\section*{Resonator collisions when the frequency density is not uniform}

A band of width $B$ holds a limited number of usable pixels if resonance frequencies fall at random. With $N$ resonances placed independently and uniformly, and a pixel rejected when another resonance lies within $g$ on either side, the mean usable number is
\begin{equation}
U_0=N\,e^{-2Ng/B},\qquad U_{0,\max}=\frac{B}{2eg}\quad\text{at}\quad N=\frac{B}{2g}.
\label{eq:uniform}
\end{equation}
This holds for large $N$ and $g\ll B$, with band edges ignored. The assumption examined here is the word \emph{uniformly}. Independence is kept throughout.

The example is a model far-infrared array of aluminium resonators on silicon, one resonator per pixel, sharing a readout band of 500 MHz. The symbol $f$ denotes the readout resonance frequency, not the frequency of the detected radiation. The lower band edge $f_1=$ 2 GHz and the collision distance $g=$ 0.25 MHz are assumed parameters.

\subsection*{Where uniformity enters}

Let $p(f)$ be the probability density of one resonance frequency, normalised to 1 over the band. A resonance at $f$ is hit by one given other resonance with probability
\begin{equation}
q(f)=\int_{f-g}^{f+g}p(f')\,df' .
\end{equation}
It survives if all $N-1$ others miss this window. Since they are independent, the survival probability is $[1-q(f)]^{N-1}$. The mean of a sum is the sum of the means, even though the survival of one pixel is correlated with that of its neighbour. Hence
\begin{equation}
U=N\int_{\rm band}p(f)\,[1-q(f)]^{N-1}\,df .
\label{eq:full}
\end{equation}
Both members of a colliding pair are rejected, because each is tested separately.

Now let $g/B\to0$ and $N\to\infty$ while $Ng/B$ stays fixed. For a smooth density $q\simeq 2g\,p(f)$, and the power becomes an exponential:
\begin{equation}
U=N\int_{\rm band}p(f)\,e^{-2Ng\,p(f)}\,df .
\label{eq:local}
\end{equation}
Uniformity enters at the next step. If $p=1/B$, the exponential has the same value at each frequency and leaves the integral, which gives Eq.~\eqref{eq:uniform}. If $p$ varies, crowded parts of the band contain more pixels and also reject a larger fraction of them.

\subsection*{The first correction}

Define the filling $s$, the position $x$ in the band and the relative density $w$:
\begin{equation}
s=\frac{2Ng}{B},\qquad x=\frac{f-f_1}{B},\qquad w(x)=B\,p(f).
\end{equation}
The average of $w$ over the band is 1. Equation~\eqref{eq:local} becomes
\begin{equation}
U=\frac{B}{2g}\int_0^1 h\bigl(s\,w(x)\bigr)\,dx,\qquad h(y)=y\,e^{-y}.
\label{eq:h}
\end{equation}
Thus $h$ is the local yield curve, and $sw$ is the local filling.

Write $w=1+\delta$, with $\int_0^1\delta\,dx=0$, and let
\begin{equation}
v=\int_0^1\delta^2\,dx=\int_0^1w^2\,dx-1 .
\end{equation}
Expand $h$ about the mean filling $s$. The linear term averages to zero. The second derivative is $h''(y)=(y-2)e^{-y}$, so the quadratic term gives
\begin{equation}
U\simeq N e^{-s}\left[1+\frac{v}{2}\,s(s-2)\right].
\label{eq:first}
\end{equation}
The dropped terms contain third and higher powers of $\delta$.

Equation~\eqref{eq:first} has three consequences for planning.

\begin{itemize}
\item At $s=1$, the optimum of the uniform band, the fractional loss is $v/2$. The factor $s(s-2)$ has its minimum there, so to this order no other filling has a larger fractional loss.
\item The optimum filling does not move at order $v$. The correction to $U$ is proportional to $s^2(s-2)e^{-s}$, whose derivative is zero at $s=1$.
\item The correction changes sign at $s=2$. Beyond this filling, the pixels gained in sparse regions outnumber those lost in crowded regions.
\end{itemize}

The gain above $s=2$ does not raise the maximum in Eq.~\eqref{eq:uniform}. The derivative $h'(y)=(1-y)e^{-y}$ shows that $h(y)\le1/e$ for $y\ge0$, with equality at $y=1$ alone. Inserting this bound into Eq.~\eqref{eq:h} gives
\begin{equation}
U\le\frac{B}{2eg}
\end{equation}
for each density to which Eq.~\eqref{eq:local} applies. Equality requires $sw=1$ across the band, which means a uniform density at $s=1$.

\subsection*{A density set by the capacitor layout}

Suppose that all resonators have the same total inductance $L$, including the kinetic inductance of the aluminium, and are tuned by their capacitance $C$. With $f=1/(2\pi\sqrt{LC})$,
\begin{equation}
C=\frac{1}{4\pi^2Lf^2},\qquad
\left|\frac{dC}{df}\right|=\frac{1}{2\pi^2Lf^3}.
\end{equation}
Let the model layout draw each capacitance independently and uniformly between the values for the two band edges. Uniform in capacitance then means $p(f)\propto f^{-3}$. With $r=B/f_1$, normalisation gives
\begin{equation}
w(x)=\frac{2(1+r)^2}{(2+r)(1+rx)^3}.
\label{eq:w}
\end{equation}
The inductance has cancelled.

For the model band $r=$ 0.250. The relative density falls from 1.39 at the lower edge to 0.711 at the upper edge, and the lower half of the band receives 58.3 \% of the resonances.

Integrating the square of Eq.~\eqref{eq:w} gives
\begin{equation}
v=\frac{4(1+r)^4}{5r(2+r)^2}\left[1-\frac{1}{(1+r)^5}\right]-1 ,
\label{eq:v}
\end{equation}
which is 0.0375 here.

A shorter estimate follows by linearising the density about the band centre $f_c=f_1+B/2$. There $\delta\simeq-3(f-f_c)/f_c$, and the average of $(f-f_c)^2$ over the band is $B^2/12$. Therefore, to leading order in $B/f_c$,
\begin{equation}
v\simeq\frac34\left(\frac{B}{f_c}\right)^2,\qquad
\text{fractional loss at }s=1\simeq\frac38\left(\frac{B}{f_c}\right)^2 .
\end{equation}
The short form gives a loss of 1.85 \%, and Eq.~\eqref{eq:v} gives $v/2=$ 1.88 \%. At fixed bandwidth, the leading-order loss falls as the inverse square of the centre frequency.

\subsection*{Size of the correction in the array}

The uniform formula places its optimum at $N=$ 1000 resonators and predicts 367.9 usable pixels. The first correction removes 6.9 of them, leaving 361.0. The table gives the change at four fillings, once from Eq.~\eqref{eq:first} and once from numerical integration of Eq.~\eqref{eq:local}.

\begin{center}
\begin{tabular}{ccccc}
$s$ & $N$ & $U_0$ & change, first order in $v$ & change, full integral\\
\hline
$1/2$ & 500 & 303.3 & −4.3 & −4.2\\
1 & 1000 & 367.9 & −6.9 & −6.7\\
2 & 2000 & 270.7 & 0 & −0.050\\
3 & 3000 & 149.4 & 8.4 & 8.0
\end{tabular}
\end{center}

At $s=2$ the higher terms change the count by less than one pixel. At $s=3$ the sloping density gives more usable pixels than the uniform one, but both counts lie below the maximum at $s=1$.

The plot below shows both versions of the change as a function of the filling, with the band fixed at $B=$ 500 MHz and $f_1=$ 2 GHz and the collision distance at $g=$ 0.25 MHz. The loss is deepest near $s=1$ and turns into a gain close to $s=2$. The first-order curve follows the full integral through this change of sign.

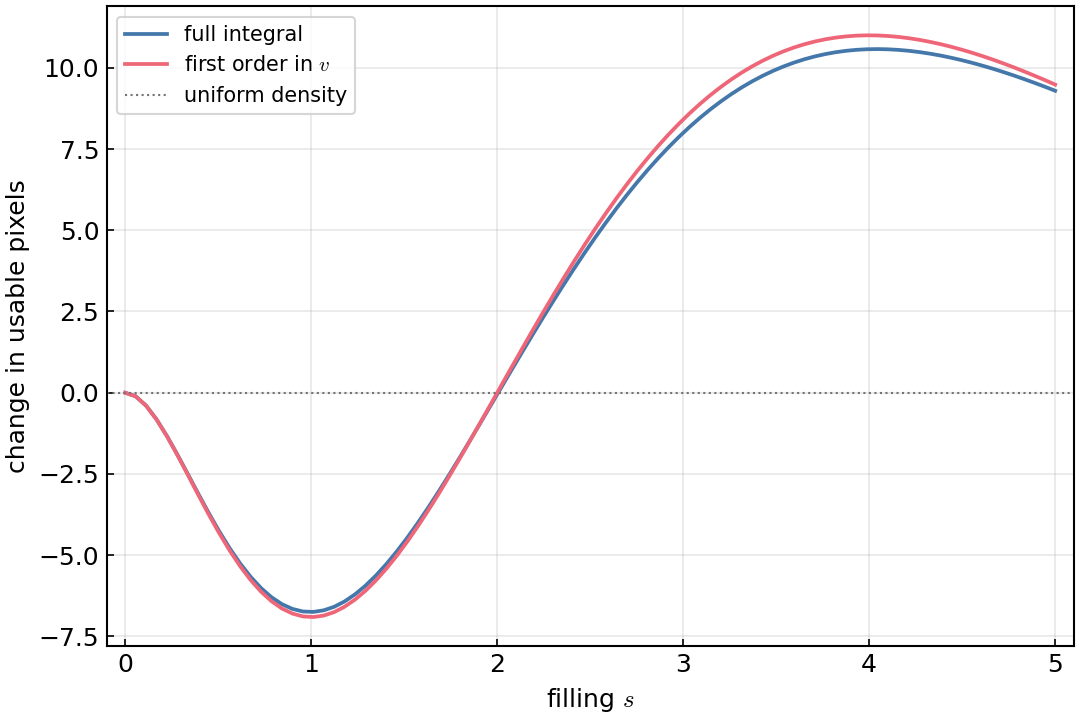

\subsection*{Separating this correction from the other premises}

Equation~\eqref{eq:local} also replaced the window integral by $2gp$, took $N$ to be large and ignored band edges. Each step can be checked for the model.

For $p\propto f^{-3}$ and a window that lies inside the band, the integral gives
\begin{equation}
\frac{q(f)}{2g\,p(f)}=\left(1-\frac{g^2}{f^2}\right)^{-2}.
\end{equation}
The relative difference from 1 is largest at the smallest $f$. Even at $f=f_1$, which bounds it, the expression differs from 1 by 3.1 × 10⁻⁸ to leading order in $g/f_1$.

For a uniform density, Eq.~\eqref{eq:full} can be evaluated with edges and finite $N$. Set $a=g/B$, with $a<1/2$. A resonance farther than $g$ from both edges has a window of relative width $2a$. At a relative distance $t<a$ from an edge, the part of the window inside the band has width $a+t$. Adding the interior and the two edge strips gives
\begin{align}
U_{\rm uni}&=N(1-2a)^N+2N\int_0^a(1-a-t)^{N-1}\,dt\nonumber\\
&=N(1-2a)^N+2\left[(1-a)^N-(1-2a)^N\right].
\end{align}
At the optimum this is 0.29 pixels above $U_0$.

Evaluating Eq.~\eqref{eq:full} for the sloping density, again with edges and finite $N$, gives 361.4 usable pixels. The difference from $U_{\rm uni}$ is −6.8 pixels. Edges and finite $N$ therefore shift both counts by nearly the same amount, and the loss found above belongs to the density.

\subsection*{Estimating $v$ from a frequency list}

The correction needs one number, $v$, which can be estimated from a list of all $N$ resonance frequencies. Divide the band into $K$ equal bins and let $n_k$ be the count in bin $k$. If $p_k$ is the probability of that bin, independent draws give a binomial count with
\begin{equation}
\langle n_k(n_k-1)\rangle=N(N-1)\,p_k^2 .
\end{equation}
Hence
\begin{equation}
\hat v_K=K\sum_{k=1}^{K}\frac{n_k(n_k-1)}{N(N-1)}-1
\end{equation}
has the mean $v_K=K\sum_kp_k^2-1$, which is the variance of the bin-averaged relative density. Using $n_k(n_k-1)$ instead of $n_k^2$ removes the contribution of counting noise to the mean. For the model density and ten bins, $v_K=$ 0.0371, compared with $v=$ 0.0375 from Eq.~\eqref{eq:v}.

The list must include resonances that collide. Removing them would thin the crowded bins more strongly than the sparse ones and distort the estimate.

\subsection*{Removing the loss in the layout}

The density becomes uniform in frequency if the layout draws a number $u$ uniformly between 0 and 1 and assigns
\begin{equation}
C(u)=\frac{C_1}{(1+ru)^2},
\end{equation}
where $C_1$ is the capacitance for $f_1$. Then $f=f_1(1+ru)$, so $w=1$ and $v=0$. The corresponding density in capacitance is
\begin{equation}
\left|\frac{du}{dC}\right|=\frac{\sqrt{C_1}}{2r}\,C^{-3/2}.
\end{equation}
The capacitance range is unchanged: its lower end is 64 \% of $C_1$ in both layouts. What changes is the distribution within the range, with more pixels assigned to small capacitances. In the model array this recovers the 6.7 pixels lost at $s=1$, with the same number of resonators, the same band and the same collision distance.